Film stress and glass modulus from the stress profile under a thin film

Problem

An oxide film of thickness h_f = 1.00 ± 0.02 µm covers one face of a glass sheet of thickness h_s = 200 µm. All data are made for this exercise. The in-plane stress σ in the glass, tension positive, is read at five depths z below the interface:

z (µm) | σ (MPa)
20 | 5.2
60 | 3.2
100 | 1.5
140 | −0.2
180 | −2.2

Each reading has standard uncertainty δσ = 0.1 MPa. The curvature, positive when the film side is concave, is κ = −0.50 ± 0.01 m⁻¹. Errors are independent; the depths and h_s are taken as error-free. Find the film stress s_f, the biaxial modulus M of the glass and the depth z₀ of the zero-stress plane.

Model

The sheet is homogeneous, isotropic, linearly elastic and free of external loads. Without the film it is flat and unstressed. We consider deflections small compared with h_s and equibiaxial stress far from the edges. The film, with h_f ≪ h_s, acts as a membrane at z = 0 carrying the force s_f h_f per unit width.

Plane sections stay plane, so the strain is linear in depth with slope κ. Multiplying by M gives

σ = A + Bz/h_s, with B = Mκh_s.

The force and the moment about the interface both vanish:

s_f h_f + h_s(A + B/2) = 0,
h_s²(A/2 + B/3) = 0.

With q = s_f h_f/h_s, the solution is A = −4q and B = 6q:

σ(z) = q(6z/h_s − 4).

The stress runs from −4q at the interface to +2q at the back face. It vanishes at z₀ = 2h_s/3, whatever the film stress.

Inversion

Write gᵢ = 6zᵢ/h_s − 4. Minimizing Σ(σᵢ − qgᵢ)² gives

q = Σgᵢσᵢ/Σgᵢ² = −1.51 MPa.

The definition of q and the relation B = 6q then yield

s_f = qh_s/h_f = -302 MPa,
M = 6q/(κh_s) = 90.7 GPa.

The oxide is compressive. It puts the glass under a tension of 6.0 MPa at the interface, while the back face carries -3.0 MPa.

Error propagation

Each reading enters q with weight gᵢ/Σgᵢ². Adding variances gives

δq = δσ/√(Σgᵢ²) = 0.023 MPa,

or 1.5% of |q|. To first order,

(δs_f/s_f)² = (δq/q)² + (δh_f/h_f)²,
(δM/M)² = (δq/q)² + (δκ/κ)².

Hence δs_f = 8 MPa and δM = 2.3 GPa. The film thickness contributes more to δs_f than the stress readings do, and it does not enter M.

Locating the zero-stress plane

The fit above builds in z₀ = 2h_s/3. To test that value, fit a free line σ = m + b(z − z̄), where z̄ is the mean depth. With S = Σ(zᵢ − z̄)², least squares gives

m = Σσᵢ/5 = 1.50 MPa,
b = Σ(zᵢ − z̄)σᵢ/S = −0.0455 MPa/µm,
z₀ = z̄ − m/b = 133.0 µm.

Because Σ(zᵢ − z̄) = 0, m and b are uncorrelated, with variances δσ²/5 and δσ²/S. To first order,

δz₀ = (δσ/|b|)√[1/5 + (z₀ − z̄)²/S] = 1.1 µm.

The predicted depth, 133.3 µm, lies within this uncertainty.

Does the stress fall linearly with depth and change sign where the model predicts? The plot shows the five readings and the free line across the sheet of thickness h_s = 200 µm, with the depth 2h_s/3 marked. The readings follow the line from tension under the film to compression near the back face, and its zero at 133.0 µm all but coincides with the mark.

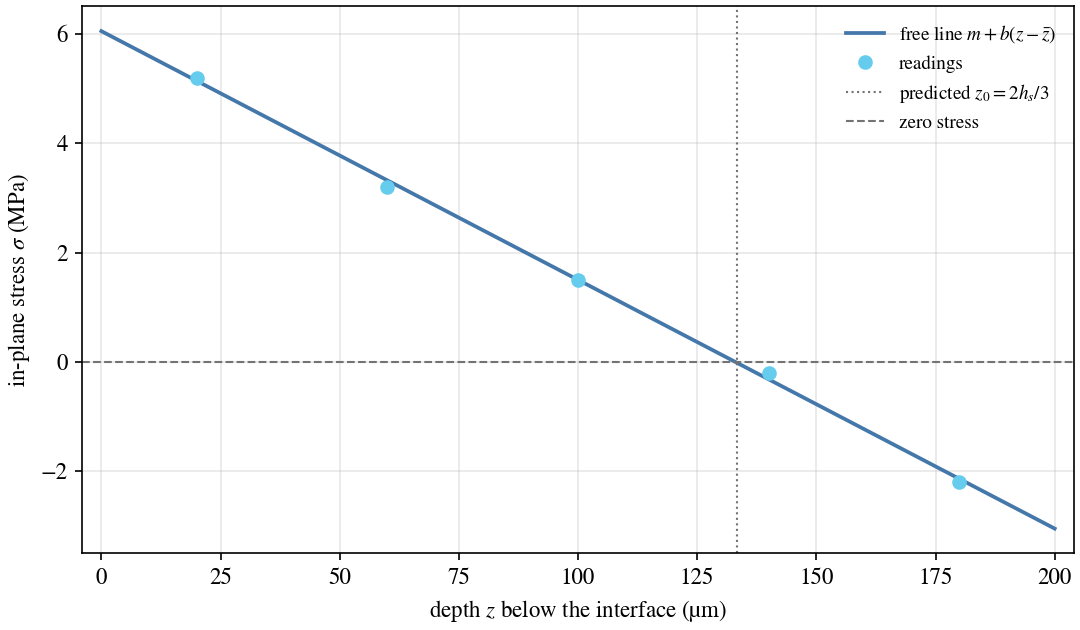

An offset c common to all readings does not average out. It shifts z₀ by −c/b and s_f by c(h_s/h_f)Σgᵢ/Σgᵢ². An assumed c = 0.1 MPa moves the fitted plane 2.2 µm deeper and changes the inferred film stress by -5.2 MPa.